# Thermal resistance of a cylindrical filament with electrode spreading

## The model

Treat the conducting filament of an oxide memory cell, such as a Ta$_2$O$_5$ layer between thick Ta electrodes, as a cylinder of length $L$, radius $a$ and thermal conductivity $k$. The filament dissipates a power $P$ and passes the heat into two electrodes of conductivity $k_e$. We shall derive twice that its mid-point lies above the ambient temperature by

$$\Delta T=P\left[\frac{L}{8\pi a^2k}+\frac{1}{8ak_e}\right].\tag{1}$$

The bracket defines the thermal resistance $R_{\rm th}=\Delta T/P$. Route A solves the differential equation of heat conduction, and Route B adds up the fields of elementary sources. At each prompt marked **Predict**, write down an answer before reading on.

Let $z$ run along the axis and let $r$ be the distance from it. The filament occupies $|z|\le L/2$, $r\le a$, and has cross-section $A=\pi a^2$. The symbol $\theta$ denotes the temperature above ambient, so $\Delta T$ is the value of $\theta$ at the origin. The premises are these:

1. **Steady Fourier conduction.** The heat flux density is $-\kappa\nabla\theta$, where $\kappa$ equals the constant $k$ in the filament and the constant $k_e$ in the electrodes.
2. **Uniform heating.** The filament generates the power density $q=P/(AL)$, and the electrodes generate none.
3. **Insulating oxide.** No heat crosses the side wall of the filament or the electrode faces outside the contacts.
4. **Identical thick electrodes.** They fill the half-spaces $z>L/2$ and $z<-L/2$. At a large distance $\rho$ from the contact, $\theta$ falls at least as fast as $1/\rho$ and its gradient at least as fast as $1/\rho^2$.
5. **Isothermal contacts.** Each contact is a disc of radius $a$ at a single temperature, which filament and electrode share. The total heat that enters the disc from one side leaves it on the other, and the disc may redistribute that heat sideways.

> **Predict.** Both routes will construct a field from a trial form. Could a different field satisfy the same five premises?

Suppose that two fields do, each with a finite integral of its squared gradient. Their difference $u$ obeys Laplace's equation in all three regions. Green's first identity, summed over the regions, gives

$$\int\kappa\,|\nabla u|^2\,dV=\oint\kappa\,u\,\frac{\partial u}{\partial n}\,dS,$$

where $n$ is the outward normal of each region. The insulated surfaces contribute zero. A distant hemisphere contributes a term of order $1/\rho$ at most, which vanishes in the limit. On each disc $u$ is constant and comes out of the integral, and the heat flows on the two sides then cancel. Hence $\nabla u=0$, and the condition at infinity makes $u=0$. A field that meets the premises is therefore the solution, however it was found.

## Route A: solving the differential equation

### A1. Divide the heat

> **Predict.** How much heat does each electrode receive?

Reflection in the plane $z=0$ leaves the premises unchanged, so the unique solution is even in $z$. Both contacts have the same rise $\theta_c$. In the steady state all the generated heat leaves through them, and each carries

$$Q=\frac P2 .$$

### A2. Integrate along the filament

> **Predict.** Half of the filament has the conduction resistance $L/(2kA)$ and delivers the heat $P/2$. Is the temperature drop along it the product of the two?

The end faces are isothermal, the wall is insulated and the source is uniform, so try a field that depends on $z$ alone. It sends no heat through the wall, and the conduction equation becomes

$$k\,\frac{d^2\theta}{dz^2}=-q .\tag{2}$$

The even solution with $\theta(\pm L/2)=\theta_c$ is the parabola

$$\theta(z)=\theta_c+\frac{q}{2k}\left(\frac{L^2}{4}-z^2\right).$$

Its maximum lies at the mid-point, where

$$\Delta T-\theta_c=\frac{qL^2}{8k}=\frac{PL}{8\pi a^2k}.\tag{3}$$

This is half of the proposed product $PL/(4kA)$. The reason is that the axial heat flow, $-kA\,d\theta/dz=Pz/L$, grows linearly from zero at the middle to $P/2$ at the contact. Its mean over the half-length is $P/4$.

### A3. Fit coordinates to the contact

It remains to find $\theta_c$. In the upper electrode let $x=z-L/2$ be the depth below the contact plane.

> **Predict.** The isotherm at the contact is a flat disc, while a distant observer sees a point source with hemispherical isotherms. Which family of surfaces joins these two shapes?

Half-spheroids whose focal circle is the rim of the disc do so. Introduce oblate spheroidal coordinates $\xi\ge0$ and $0\le\eta\le1$, together with the azimuth $\varphi$:

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad x=a\xi\eta .$$

Eliminating $\eta$ gives the surfaces of constant $\xi$,

$$\frac{r^2}{a^2(1+\xi^2)}+\frac{x^2}{a^2\xi^2}=1 .$$

The limit $\xi=0$ is the contact disc, and for large $\xi$ the surface approaches a hemisphere of radius $a\xi$. The surface $\eta=0$ is the insulated face $x=0$, $r\ge a$.

The coordinates are orthogonal, because

$$\frac{\partial r}{\partial\xi}\frac{\partial r}{\partial\eta}+\frac{\partial x}{\partial\xi}\frac{\partial x}{\partial\eta}=-a^2\xi\eta+a^2\xi\eta=0 .$$

Each scale factor is the distance moved per unit change of its coordinate, for example $h_\xi^2=(\partial r/\partial\xi)^2+(\partial x/\partial\xi)^2$. Differentiation gives

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\qquad h_\varphi=r .$$

### A4. Solve Laplace's equation

Try a field that depends on $\xi$ alone. It has no derivative along $\eta$, so it sends no heat through the insulated face. In orthogonal coordinates Laplace's equation then reads

$$\frac{\partial}{\partial\xi}\left(\frac{h_\eta h_\varphi}{h_\xi}\,\frac{d\theta}{d\xi}\right)=0 .$$

> **Predict.** The trial succeeds if $\eta$ drops out of this equation. Work out the ratio of scale factors. Does it drop out?

It does, since $h_\eta h_\varphi/h_\xi=a(1+\xi^2)$. Thus $(1+\xi^2)\,d\theta/d\xi$ is constant, and $\theta$ is a linear function of $\arctan\xi$. The conditions $\theta=\theta_c$ at $\xi=0$ and $\theta\to0$ as $\xi\to\infty$ fix both constants:

$$\theta(\xi)=\theta_c\left(1-\frac2\pi\arctan\xi\right).\tag{4}$$

At large $\xi$ this tends to $2\theta_c/(\pi\xi)$, which is the decay that premise 4 requires. On the axis $\xi=x/a$. The rise there has fallen to $\theta_c/2$ at the depth $a$, and to 6.35 percent of $\theta_c$ at the depth $10a$.

### A5. Count the heat and join the pieces

The flux density through a spheroid is $-(k_e/h_\xi)\,d\theta/d\xi$, and the area element is $h_\eta h_\varphi\,d\eta\,d\varphi$. The total flow is

$$Q=\int_0^{2\pi}\!d\varphi\int_0^1\!d\eta\;k_e\,a(1+\xi^2)\,\frac{2\theta_c}{\pi(1+\xi^2)}=4ak_e\theta_c .$$

Define the spreading resistance of one contact as its rise divided by the heat that it passes. Then

$$R_s=\frac{\theta_c}{Q}=\frac{1}{4ak_e}.\tag{5}$$

> **Predict.** Equation (5) has a 4 in its denominator, and equation (1) has an 8. Where does the factor 2 come from?

Each contact carries $Q=P/2$, so $\theta_c=P/(8ak_e)$. Adding this to the drop (3) gives

$$\Delta T=\frac{PL}{8\pi a^2k}+\frac{P}{8ak_e},$$

which is equation (1).

## Route B: adding the fields of sources

This route takes no result from Route A. By premise 1 the problem is linear, so the field of several sources is the sum of their separate fields. We first build the contact from point sources and then build the filament from heated slices.

### B1. One point source on the electrode

Inject a heat flow $dQ$ at one point of the electrode face, with the rest of the face insulated.

> **Predict.** In an unbounded solid the rise at a distance $s$ from a point source is $dQ/(4\pi k_es)$. What is it in a half-space?

A radial flow runs parallel to the face and so respects the insulation. All of $dQ$ crosses a hemisphere of area $2\pi s^2$, and the temperature gradient there has the magnitude $dQ/(2\pi k_es^2)$. Integrating inward from infinity gives twice the rise of the unbounded solid:

$$d\theta=\frac{dQ}{2\pi k_es}.$$

If heat enters over the disc with a flux density $j(r')$, the rise at any point of the electrode is

$$\theta=\frac{1}{2\pi k_e}\int_{\rm disc}\frac{j(r')}{s}\,dA' ,\tag{6}$$

where $s$ is the distance from the element $dA'$ to that point. This field obeys Laplace's equation inside the electrode, sends no heat through the face outside the disc, and decays as premise 4 requires. We still have to choose $j$ so that the disc is isothermal.

### B2. Sweep the disc with chords

Take an observation point on the disc, at a distance $b$ from its centre. Draw a line through it at an angle $\psi$ to the outward radial direction, with $0\le\psi<\pi$, and let $t$ be the signed distance along this line. These lines sweep the disc once.

The area element is $dA'=|t|\,dt\,d\psi$ and the distance is $s=|t|$, so the singular factor $1/s$ cancels. The law of cosines gives $r'^2=b^2+2bt\cos\psi+t^2$. Completing the square,

$$a^2-r'^2=w^2-(t-t_0)^2,$$

$$t_0=-b\cos\psi,\qquad w=\sqrt{a^2-b^2\sin^2\psi}.$$

The line therefore cuts the disc in a chord with mid-point $t_0$ and half-length $w$. Equation (6) becomes

$$\theta(b)=\frac{1}{2\pi k_e}\int_0^\pi d\psi\int_{t_0-w}^{t_0+w}j\,dt .\tag{7}$$

> **Predict.** The rise will be independent of $b$ if every chord, long or short, gives the same inner integral. Which power of $a^2-r'^2$ has this property?

Put $j=C(a^2-r'^2)^m$ with a constant $C$, and substitute $t-t_0=wv$. The inner integral is then proportional to $w^{2m+1}$, and the chord length drops out for $m=-1/2$. With that choice,

$$\int_{t_0-w}^{t_0+w}\frac{C\,dt}{\sqrt{w^2-(t-t_0)^2}}=C\int_{-1}^{1}\frac{dv}{\sqrt{1-v^2}}=\pi C .$$

The integral over $\psi$ supplies another factor $\pi$. Every point of the disc has the same rise, $\theta_c=\pi C/(2k_e)$, as premise 5 demands.

The heat injected is

$$Q=\int_0^a\frac{C\,2\pi r'\,dr'}{\sqrt{a^2-r'^2}}=2\pi aC .$$

Eliminating $C$ gives the flux density and the resistance of one contact:

$$j(r')=\frac{Q}{2\pi a\sqrt{a^2-r'^2}},\qquad R_s=\frac{\theta_c}{Q}=\frac{1}{4ak_e}.\tag{8}$$

### B3. Heat one slice of the filament

Release a power $dP$ uniformly over a thin slice at $z=z'$, with no other source. On either side of the slice the heat flow is constant and the temperature is linear in $z$. A source-free length $\ell$ thus acts as a resistance $\ell/(kA)$.

The heat has two parallel paths to ambient, one through the upper contact and one through the lower. Their resistances are

$$R_+=R_s+\frac{L/2-z'}{kA},\qquad R_-=R_s+\frac{L/2+z'}{kA}.$$

Their sum does not depend on $z'$. It equals $2R_h$, where $R_h=R_s+L/(2kA)$ is the resistance from the mid-plane to ambient through one electrode.

> **Predict.** For a slice above the mid-plane, what share of $dP$ passes through the mid-plane, and what rise does it produce there?

Both paths start at the temperature of the slice and end at ambient, so they carry heat in inverse proportion to their resistances. The downward flow is $dP\,R_+/(2R_h)$. After crossing the mid-plane it still has the resistance $R_h$ ahead of it. The mid-plane rise is the product of the two, $dP\,R_+/2$.

For a slice below the mid-plane the same argument gives $dP\,R_-/2$. Both cases are contained in $d\theta(0)=G(z')\,dP$, with the response function

$$G(z')=\frac{R_s}{2}+\frac{L/2-|z'|}{2kA}.\tag{9}$$

### B4. Add the slices

> **Predict.** The function $G$ is a triangle standing on a constant pedestal. What is its mean over the filament?

The triangle has the height $L/(4kA)$, and its mean is half of that. Uniform heating means $dP=(P/L)\,dz'$, so

$$\Delta T=\frac PL\int_{-L/2}^{L/2}G(z')\,dz'=P\left[\frac{R_s}{2}+\frac{L}{8kA}\right].$$

Inserting $R_s$ from (8) and $A=\pi a^2$ gives

$$\Delta T=P\left[\frac{1}{8ak_e}+\frac{L}{8\pi a^2k}\right],$$

which is again equation (1).

## A model cell

Take a filament of length 10 nm and radius 5 nm that dissipates 0.1 mW. Assume a conductivity of 5 W/(m K) for the filament and an assumed 50 W/(m K) for the electrodes. The results below belong to this model cell and are not properties of Ta$_2$O$_5$ or Ta.

The filament term of $R_{\rm th}$ is 3.18 × 10⁶ K/W and the electrode term is 5.00 × 10⁵ K/W. The contacts rise by 50 K. The mid-point lies a further 318 K above them, so $\Delta T$ is 368 K.

> **Predict.** Double the radius at fixed power. Does the electrode term gain or lose importance?

The filament term falls by a factor of 4 and the electrode term by a factor of 2. The rise drops to 105 K, and the electrode share of it grows from 13.6 to 23.9 percent. In general

$$\frac{\text{electrode term}}{\text{filament term}}=\frac{\pi ak}{Lk_e},$$

so the two terms are equal at the radius $a_*=Lk_e/(\pi k)$, which is 31.8 nm in the model cell.

The thermal resistance follows the filament term, which falls as $1/a^2$, in thin filaments and bends over to the electrode term, which falls as $1/a$, in wide ones. The plot shows both terms and their sum against the radius on logarithmic axes, with $L$ = 10 nm, $k$ = 5 W/(m K) and $k_e$ = 50 W/(m K) held fixed. The model cell, at $a$ = 5 nm, lies well to the left of the crossing at $a_*$, where the filament term dominates.

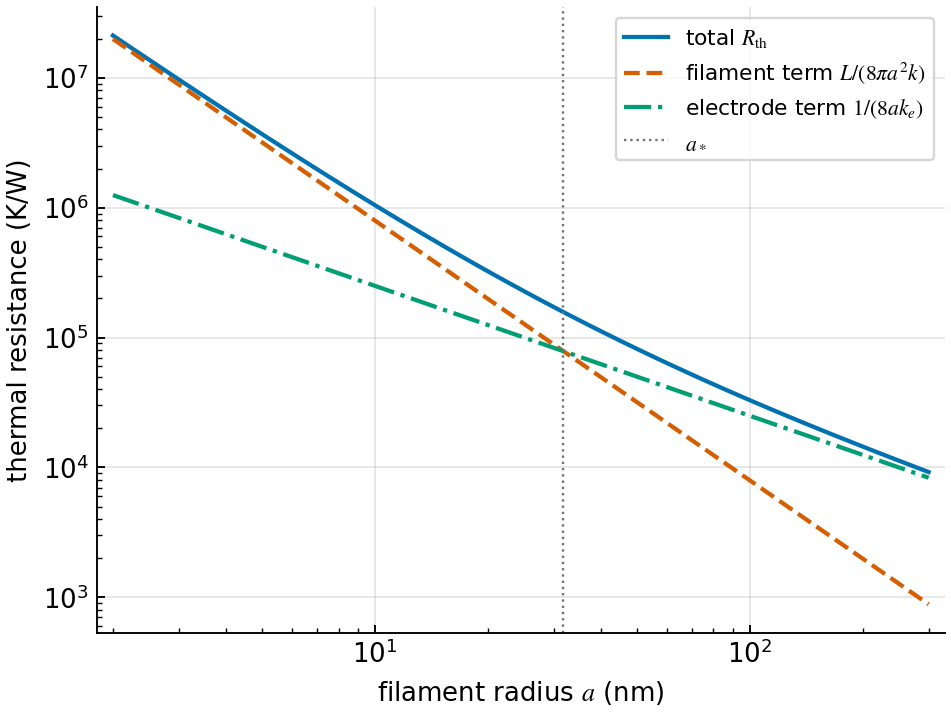

## What each route assumes

Both routes rest on the same five premises, so their agreement checks the algebra and leaves the premises untested. They use those premises at different steps.

| Premise | Use in Route A | Use in Route B |
|---|---|---|
| 1. Steady conduction, constant conductivities | Gives equation (2) and Laplace's equation | Makes fields additive and resistances constant |
| 2. Uniform heating | Gives the symmetry and the parabola | Makes each slice uniform and sets the weight $P/L$ |
| 3. Insulating oxide | Admits fields that depend on $z$ alone or on $\xi$ alone | Confines the flow to a hemisphere or to the rod |
| 4. Identical half-spaces | Gives $Q=P/2$ and lets $\xi$ run to infinity | Gives the kernel in (6) and $R_++R_-=2R_h$ |
| 5. Isothermal discs | Fixes the boundary value at $\xi=0$ and at the rod ends | Selects the flux density (8) |

### Route A uses symmetry and fitted coordinates

Route A uses mirror symmetry from its first step, and it needs a coordinate system in which the contact and the insulated face are coordinate surfaces. It does not add the fields of separate sources.

> **Predict.** Let the filament conductivity depend on temperature, with $k_e$ still constant. Which route can keep its method?

Route A can. Define the Kirchhoff variable

$$U(\theta)=\int_{\theta_c}^{\theta}k(\theta')\,d\theta' .$$

Since $dU/dz=k\,d\theta/dz$, the conduction equation becomes $d^2U/dz^2=-q$. In the symmetric solution $U$ vanishes at both ends and each contact still carries $P/2$. Therefore

$$\int_{\theta_c}^{\Delta T}k(\theta)\,d\theta=\frac{PL}{8A},\qquad \theta_c=\frac{P}{8ak_e}.$$

For $k=k_0(1+\gamma\theta)$ with $\gamma>0$ this is a quadratic equation, whose positive root is

$$\Delta T=\frac1\gamma\left[\sqrt{(1+\gamma\theta_c)^2+\frac{\gamma PL}{4Ak_0}}-1\right].$$

Keep the model cell's filament conductivity as $k_0$ and take an assumed $\gamma$ of 0.001 K$^{-1}$. The rise is then 319 K, below the 368 K found for constant $k$. It is no longer proportional to $P$, so the addition of temperatures in step B4 does not apply.

### Route B needs linearity

Route B needs additive fields, a flat insulated face for its point-source kernel, and a circular contact for its chord identity. It does not use the uniformity of the heating along the axis until the last integral.

> **Predict.** Redistribute the same total power along the filament. Which term of equation (1) changes?

Let the power per unit length be $p(z')\ge0$, still uniform over each cross-section and with total $P$. Equation (9) gives

$$\Delta T=\frac{P}{8ak_e}+\frac{1}{2kA}\int_{-L/2}^{L/2}p(z')\left(\frac L2-|z'|\right)dz' .$$

The electrode term is unchanged, even when the two contacts carry unequal shares of the heat. The filament term ranges from zero, for heat released at the contacts, to $PL/(4kA)$, for heat released at the mid-plane. In the model cell the mid-point rise can thus lie anywhere from 50 K to 687 K at the same power.

### Both routes need the isothermal disc

> **Predict.** The temperatures of filament and electrode match at the contact. Do their flux densities match point by point?

They do not. The parabola of step A2 delivers the uniform flux density $Q/(\pi a^2)$. The electrode takes up the flux density (8), which also follows from (4) by evaluating $-(k_e/h_\xi)\,d\theta/d\xi$ at $\xi=0$. This is half the uniform value at the centre and diverges at the rim.

The disc carries the difference sideways. The heat that flows outward across a circle of radius $r$ is what the filament delivers inside that circle, less what the electrode takes up there:

$$Q_{\rm side}(r)=Q\left[\frac{r^2}{a^2}-1+\sqrt{1-\frac{r^2}{a^2}}\right].$$

It reaches its maximum, $Q/4$, at $r=\sqrt3\,a/2$.

To see what this redistribution does, feed the uniform flux density straight into the electrode. The inner integral of (7) is then $2wQ/(\pi a^2)$. At the centre $w=a$, and at the rim $w=a|\cos\psi|$, so

$$\theta(b=0)=\frac{Q}{\pi ak_e},\qquad\theta(b=a)=\frac{2Q}{\pi^2ak_e}.$$

These are 1.27 and 0.811 times the isothermal value $Q/(4ak_e)$. A uniform flux density and a uniform temperature therefore cannot both hold on the electrode side of the contact. Premise 5 is a separate assumption that does not follow from the other four, and equation (1) is the mid-point rise of the model that includes it.